# Set the pressure for a fouling filter

A porous plate must pass a dilute vapour A to a hot surface behind it. The surface consumes A at once and returns one molecule of gas B for each A, and B also fills the pores. The pore radius is unknown, but the plate's diffusivity $D_A$ follows curve P. Deposits may later narrow the pores to a radius of 200 nm.

**Need:** at a fixed inlet mole fraction, the flux of A per open pore area must stay above 90 % of the highest value that raising the pressure can give. Use no more pressure than this requires, with a sensible reserve.

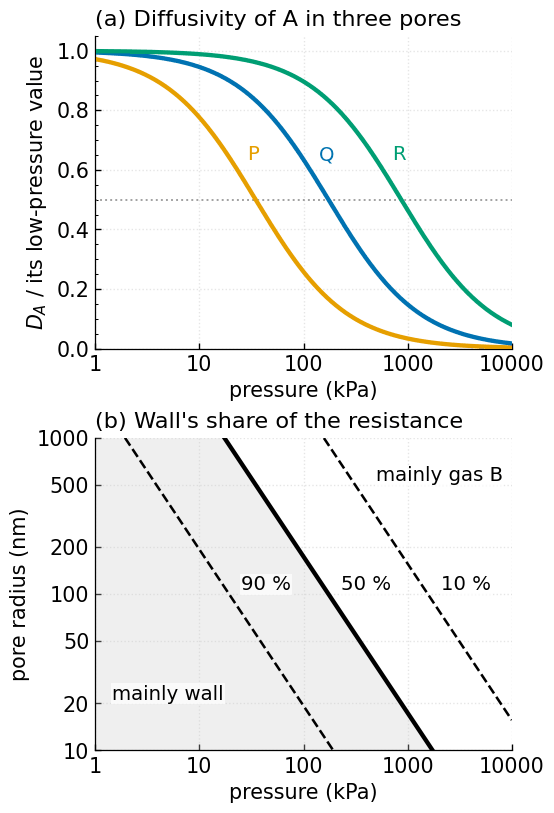

The curves are calculated for hard-sphere gases (A 80 u, B 20 u) at 1000 K, with the resistances of wall and gas added.

**Find the radius.** At low pressure only the wall resists, so the height of a curve in (a) is also the wall's share of the resistance. Find where P meets the dotted line, carry that pressure down to the solid line in (b), and read across: the radius is about 500 nm.

**Translate the need.** The flux scales as $pD_A$, where $p$ is the pressure. The diffusivity $D_{AB}$ set by collisions with B alone varies as $1/p$, so $pD_{AB}$ is a fixed ceiling, the same for every radius. If the wall's share is $w$,

$$\frac{pD_A}{pD_{AB}}=1-w.$$

The flux therefore nears its ceiling just where the curves in (a) approach zero. The need becomes $w<10\,\%$.

**Choose.** The fouled pore decides, because narrowing raises $w$. At 200 nm, the 10 % line lies near 800 kPa.

**Setting: 1000 kPa.**

**Margin.** The pressure can sag by about a fifth before the fouled plate fails. Alternatively, at full pressure, the pores can narrow further, to about 160 nm. Keep this reserve: simply adding the resistances can misjudge $D_A$ by a few per cent.